# Harmonically mapped estimator of the anharmonic energy

For $N$ classical atoms in a periodic cell of fixed shape and volume,

$$\langle U\rangle=U_{\rm lat}+\tfrac32(N-1)k_BT+\langle\varepsilon\rangle,\qquad \varepsilon=U-U_{\rm lat}+\tfrac12\sum_i\mathbf F_i\cdot\Delta\mathbf r_i ,$$

where $U_{\rm lat}$ is the energy with all atoms on their lattice sites, $\Delta\mathbf r_i$ is the displacement of atom $i$ from its site, and $\mathbf F_i=-\partial U/\partial\mathbf r_i$. The average is canonical. The anharmonic energy is $U_{\rm anh}=\langle\varepsilon\rangle$, and three further statements belong to the result:

- $\varepsilon=-\tfrac12U_3-U_4-\dots$, where $U_n$ is the part of $U$ of degree $n$ in the displacements, so $\varepsilon=0$ in every configuration of a harmonic crystal;
- the variance of $\varepsilon$ is of order $T^3$, while that of $U$ is of order $T^2$;
- $F_{\rm anh}(T)=-T\int_0^T U_{\rm anh}(T')\,T'^{-2}\,dT'$ at fixed volume.

The comments below are attached to the phrases behind which the steps are hidden.

## Comments on the statement

**"N − 1."** The energy does not change when all atoms move together. The centre of the displacements is therefore held fixed, $\sum_i\Delta\mathbf r_i=0$, which leaves $D=3(N-1)$ orthonormal coordinates $q=(q_1,\dots,q_D)$. Write $V(q)=U-U_{\rm lat}$ and $\beta=1/k_BT$. Then $\sum_i\mathbf F_i\cdot\Delta\mathbf r_i=-q\cdot\nabla V$ and

$$\varepsilon=V-\tfrac12\,q\cdot\nabla V .$$

If the whole crystal has drifted by a vector $\mathbf t$, the sum changes by $\mathbf t\cdot\sum_i\mathbf F_i=0$, so drift does not alter $\varepsilon$.

**"For a crystal."** The premises on the potential are these. $V$ is smooth and does not depend on $T$. Its derivatives up to the fifth order grow no faster than a power of $|q|$. There is a constant $a>0$ with

$$q\cdot\nabla V\ge a|q|^2\quad\text{for all }q. \tag{P}$$

Applied to small $q$ and $-q$, (P) excludes a linear term in $V$ and makes the quadratic part at least $\tfrac12a|q|^2$. Integrated along a ray from the origin, it gives $V\ge\tfrac12a|q|^2$.

**"Anharmonic free energy."** Let $Z=\int e^{-\beta V}dq$ and $Z_h=\int e^{-\beta U_2}dq$. Then $F_{\rm anh}=-k_BT\ln(Z/Z_h)$. The momentum integrals are the same for both potentials and cancel.

## First derivation: integration by parts

**"By the virial theorem."** For a smooth function $h(q)$ of at most power growth, the integral of $\nabla\cdot(q\,h\,e^{-\beta V})$ over all $q$ vanishes, because $e^{-\beta V}\le e^{-\beta a|q|^2/2}$ removes the surface term. Carrying out the derivative gives

$$\langle h\,q\cdot\nabla V\rangle=k_BT\left(D\langle h\rangle+\langle q\cdot\nabla h\rangle\right). \tag{1}$$

With $h=1$ this is $\langle q\cdot\nabla V\rangle=Dk_BT$. Since $V=\varepsilon+\tfrac12q\cdot\nabla V$ in every configuration,

$$\langle V\rangle=\tfrac D2k_BT+\langle\varepsilon\rangle ,$$

which is the identity.

**"Expand in displacements."** A homogeneous polynomial of degree $n$ obeys Euler's relation $q\cdot\nabla U_n=nU_n$. Hence $U_n$ enters $\varepsilon$ with the factor $1-n/2$: zero for $n=2$, $-\tfrac12$ for $n=3$, and $-1$ for $n=4$. The quadratic part cancels before any average is taken.

**"Why one half?"** By (1) the identity $\langle V\rangle=\lambda Dk_BT+\langle V-\lambda\,q\cdot\nabla V\rangle$ holds for every number $\lambda$. The quadratic part of the averaged quantity is $(1-2\lambda)U_2$, and it vanishes for $\lambda=\tfrac12$.

**"The variance is of order T³."** Put $h=|q|^{2m-2}$ in (1), with $m=1,2,\dots$, and use (P) on the left:

$$a\langle|q|^{2m}\rangle\le k_BT\,(D+2m-2)\,\langle|q|^{2m-2}\rangle .$$

By induction $\langle|q|^{2m}\rangle=O(T^m)$. Because $\varepsilon$ begins at third order and grows at most as a power, there are constants $C$ and $p>3$ with

$$|\varepsilon|\le C(|q|^3+|q|^p). \tag{2}$$

Therefore $\langle\varepsilon^2\rangle=O(T^3)$ as $T\to0$, and the variance is no larger. The Cauchy–Schwarz inequality then gives $\langle\varepsilon\rangle=O(T^{3/2})$.

**"Instead of T²."** Put $h=q\cdot\nabla V$ in (1). The difference $q\cdot\nabla h-2h$ begins at third order, so

$$\langle h^2\rangle=k_BT\left(D\langle h\rangle+2\langle h\rangle+O(T^{3/2})\right).$$

With $\langle h\rangle=Dk_BT$ the variance of $h$ is $2D(k_BT)^2+O(T^{5/2})$. Since $V=\tfrac12h+\varepsilon$, the variance of $V$ is $\tfrac D2(k_BT)^2+O(T^{5/2})$.

**"Integrate over temperature."** Differentiation of $\beta F_{\rm anh}=-\ln Z+\ln Z_h$ gives

$$\frac{d(\beta F_{\rm anh})}{d\beta}=\langle V\rangle-\langle U_2\rangle_h=\langle\varepsilon\rangle ,$$

because (1) applied to $U_2$ gives $\langle U_2\rangle_h=\tfrac D2k_BT$. The subscript $h$ marks an average with weight $e^{-\beta U_2}$. In terms of temperature, $d(F_{\rm anh}/T)/dT=-U_{\rm anh}/T^2$. The integral from zero converges, since its integrand is $O(T^{-1/2})$.

**"The constant vanishes."** Jensen's inequality, applied to $Z/Z_h$ and to $Z_h/Z$, yields the Gibbs–Bogoliubov bounds

$$\langle V-U_2\rangle\le F_{\rm anh}\le\langle V-U_2\rangle_h .$$

The quantity $V-U_2$ also satisfies a bound of the form (2), so both sides are $O(T^{3/2})$. Hence $F_{\rm anh}/T\to0$ as $T\to0$, and the free-energy formula follows.

## Second derivation: mapping the coordinates

**"Harmonically mapped."** In a harmonic crystal the displacements scale as $\sqrt T$. Set $q=g\,y$ with $g=\beta^{-1/2}=\sqrt{k_BT}$. Then

$$Z=\beta^{-D/2}J(g),\qquad J(g)=\int e^{-w_g(y)}dy,\qquad w_g(y)=\beta V(\beta^{-1/2}y).$$

For $V=U_2$ the exponent does not depend on temperature. Thus $Z_h=\beta^{-D/2}J(0)$, with $w_0(y)=U_2(y)$.

**"Differentiate at fixed mapped coordinates."** At fixed $y$,

$$\frac{\partial w_g}{\partial\beta}=V(q)+\beta\,\nabla V(q)\cdot\left(-\tfrac12\beta^{-3/2}y\right)=V-\tfrac12q\cdot\nabla V=\varepsilon .$$

From $\langle V\rangle=-\partial\ln Z/\partial\beta$ it follows that

$$\langle V\rangle=\frac{D}{2\beta}+\langle\varepsilon\rangle .$$

The first term comes from the volume factor of the map, and no integration by parts has been used.

**"Differentiation under the integral."** Since $dg/d\beta=-g^3/2$, one has $\partial w_g/\partial g=-2\varepsilon/g^3$. By (2) its modulus is at most $2C(|y|^3+g^{p-3}|y|^p)$. Multiplied by $e^{-w_g}\le e^{-a|y|^2/2}$, this has an integrable bound common to all $0<g\le1$. For any larger finite range of $g$ the same argument holds with another constant.

**"Only anharmonic terms remain."** Let $V_n(y)$ be the polynomial $U_n$ evaluated at $y$, so that $U_n(q)=g^nV_n(y)$. Then

$$w_g=V_2+gV_3+g^2V_4+\dots,\qquad \varepsilon=-\frac{g^3}{2}\frac{\partial w_g}{\partial g}=-\tfrac12g^3V_3-g^4V_4-\dots$$

This is $-\tfrac12U_3-U_4-\dots$, now with its temperature dependence displayed.

**"The cubic term averages to zero."** It does so with the harmonic weight, where $V_3$ is odd. The full weight contains $e^{-gV_3}$, which gives $\langle V_3\rangle=-g\langle V_3^2\rangle_0+O(g^2)$. The subscript 0 marks the weight $e^{-V_2(y)}$. Cubic and quartic terms therefore contribute at the same order:

$$U_{\rm anh}=(k_BT)^2\left[\tfrac12\langle V_3^2\rangle_0-\langle V_4\rangle_0\right]+O(T^{5/2}). \tag{3}$$

**"Order T³", with its coefficient.** Since $\langle\varepsilon\rangle^2=O(T^4)$,

$$\operatorname{Var}\varepsilon=\tfrac14(k_BT)^3\langle V_3^2\rangle_0+O(T^{7/2}).$$

If $V_3$ is not identically zero, the order $T^3$ is attained. The variance of $V=g^2w_g$ begins with $g^4$ times the variance of $V_2$, which is $\tfrac D2(k_BT)^2$.

**"The free energy follows."** The ratio of the two configuration integrals is $J(g)/J(0)$, so $\beta F_{\rm anh}=-\ln[J(g)/J(0)]$. Its $\beta$-derivative is $\langle\varepsilon\rangle$. Dominated convergence gives $J(g)\to J(0)$ as $T\to0$, hence $F_{\rm anh}/T\to0$. Integration of $d(F_{\rm anh}/T)/dT=-U_{\rm anh}/T^2$ from zero gives the stated formula. Inserting (3) shows that $F_{\rm anh}=-U_{\rm anh}$ at order $T^2$.

## What each route assumes

**Common to both.** The statistics are classical and canonical, the cell is fixed, and the forces are the gradient of the same $U$ that stands in the Boltzmann factor.

**Integration by parts.** The identity needs a differentiable $V$ and a vanishing surface term at the single temperature considered. The variance bound uses (P). The free-energy formula also needs the canonical averages at all temperatures down to zero. This route bounds the order of the variance without giving its coefficient.

**Mapping.** The identity needs a domain that the scaling $q=gy$ leaves unchanged, and permission to differentiate under the integral. The low-temperature coefficients use $V\ge\tfrac12a|q|^2$, a positive quadratic part and the Taylor expansion. The radial force condition (P) can be replaced by these weaker statements.

**"Exact" and the edge of the well.** Moving one atom by a cell vector restores the same periodic configuration, so the potential of a periodic cell cannot satisfy (P) for all $q$. The derivations describe one well, continued outside so that (P) holds. If the integrals are instead cut off at the surface of a region $\Omega$, integration by parts leaves a flux through that surface, and mapping leaves the motion of the limits in $y$. Both give

$$\langle V\rangle=\tfrac12k_BT\,(D-B)+\langle\varepsilon\rangle,\qquad B=\frac{\oint q\cdot n\,e^{-\beta V}dS}{\int_\Omega e^{-\beta V}dq},$$

with $n$ the outward normal. A harmonic oscillator between hard walls has $\varepsilon=0$ inside, yet its mean energy is $\tfrac12k_BT(1-B)$.

**"Ab initio energy."** If the electrons have a temperature of their own, $U$ is the electronic free energy whose gradient gives the forces. The free-energy formula requires that electronic temperature to stay fixed while $T$ varies. If it follows $T$, then $d(\beta U)/d\beta=U-T\,\partial U/\partial T$, and the temperature integral acquires an additional term.

## Comments with numbers: a model of the 108-atom Al cell

**"How much is gained?"** Take $N=108$, so $D=321$. As an assumed model, let each of the $D$ coordinates move independently in

$$v(q)=\tfrac12\kappa q^2-c\,q^3+d\,q^4 .$$

The Debye spectrum $3\omega^2/\omega_D^3$ has $\langle\omega^{-2}\rangle=3/\omega_D^2$. The choice $\kappa=M\omega_D^2/3$ therefore reproduces its classical mean-square displacement $k_BT/\kappa$ per coordinate. With $M=26.98$ amu and the compiled Debye temperature of Al, 428 K (Wikipedia), $\kappa=2.93$ eV/Å². The assumed anharmonic constants are $c=1.5$ eV/Å³ and $d=1$ eV/Å⁴. They satisfy $9c^2<16\kappa d$, which is (P) for this potential.

One-dimensional integrals give the means. Variances add because the coordinates are independent. For $n$ independent configurations the standard error is the standard deviation divided by $\sqrt n$, and the target here is 0.1 meV per atom.

| Classical model, energies in meV per atom | 300 K | 600 K |
|---|---|---|
| $U_{\rm anh}$ | 0.538 | 1.64 |
| standard deviation of $U$ | 3.07 | 6.15 |
| standard deviation of $\varepsilon$ | 0.373 | 0.929 |
| configurations needed with $U$ | 942 | 3790 |
| configurations needed with $\varepsilon$ | 13.9 | 86.3 |

**"T³ against T²" in the table.** Doubling $T$ multiplies the leading variances by 8 for $\varepsilon$ and by 4 for $U$. The complete model integrals give factors of 6.20 and 4.02.

The plot below shows the standard deviations of $U$ and $\varepsilon$ in this classical model against temperature, with $N=108$, $\kappa=2.93$ eV/Å², $c=1.5$ eV/Å³ and $d=1$ eV/Å⁴ held fixed. On logarithmic axes the curve for $\varepsilon$ is steeper, so its advantage over $U$ grows on cooling, and where it lies below the target of 0.1 meV per atom a single configuration suffices. At low temperature it joins the leading-order line, whose variance is proportional to $T^3$, and towards high temperature it falls below that line.

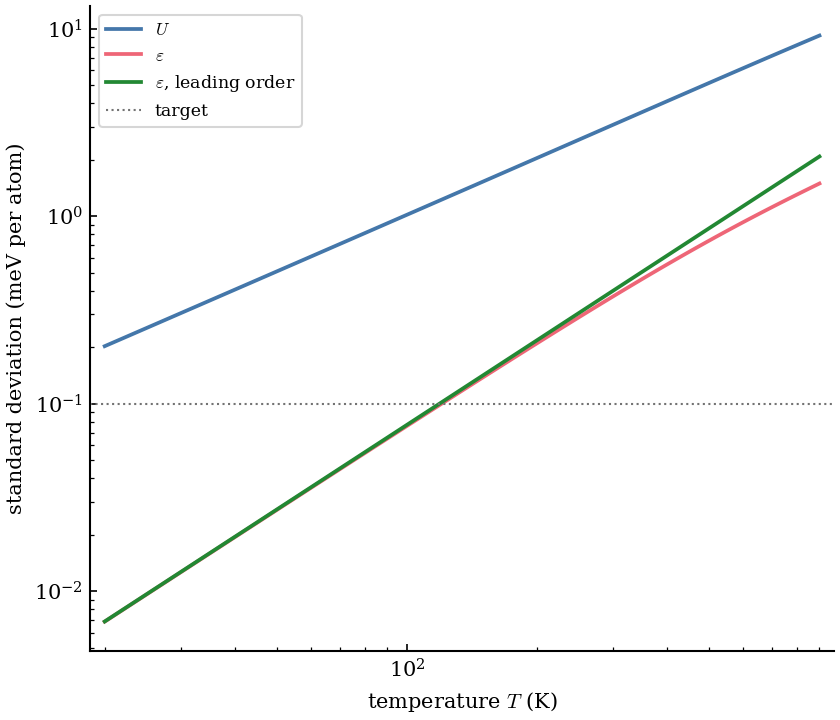

**"Leading order."** Gaussian moments turn (3) into

$$\frac{U_{\rm anh}}{D}=(k_BT)^2\left(\frac{15c^2}{2\kappa^3}-\frac{3d}{\kappa^2}\right)+\dots,\qquad \frac{\operatorname{Var}\varepsilon}{D}=\frac{15c^2}{4\kappa^3}(k_BT)^3+\dots$$

At 600 K the first expression gives 2.57 meV per atom, against 1.64 meV from the full integral. The free energy at that temperature is $F_{\rm anh}=-2.14$ meV per atom. The temperature integral of $U_{\rm anh}$ and the logarithm of $J(g)/J(0)$ give the same value.

**"A positive quartic term gives a negative energy."** For $c=0$ and $d>0$, $\varepsilon=-dq^4$, so the mean potential energy lies below its equipartition value. The free energy moves the other way: $V\ge U_2$ implies $Z\le Z_h$ and $F_{\rm anh}\ge0$.

**"Forces from the same calculation."** Suppose every force entering $\varepsilon$ is too large by a fraction $\eta$, while the configurations are still drawn with the correct weight. The mean then shifts by $\tfrac12\eta\langle\sum_i\mathbf F_i\cdot\Delta\mathbf r_i\rangle=-\tfrac12\eta Dk_BT$. For an assumed $\eta$ of 1 percent at 600 K this is −0.768 meV per atom. More configurations do not reduce this shift.

**"Displacement from the lattice site."** Let the reference positions be wrong by a fixed vector, so that $q$ is replaced by $q+b$ in the force term while $U_{\rm lat}$ is kept. Integration by parts gives $\langle\nabla V\rangle=0$, so the mean of the estimator is unchanged. Its fluctuations are not: in a harmonic crystal with Hessian $K$ the estimator becomes $-\tfrac12b\cdot\nabla V$, whose variance is $\tfrac14k_BT\,b\cdot Kb$. That is of order $T$, so the gain to order $T^3$ requires the sites of zero force as reference.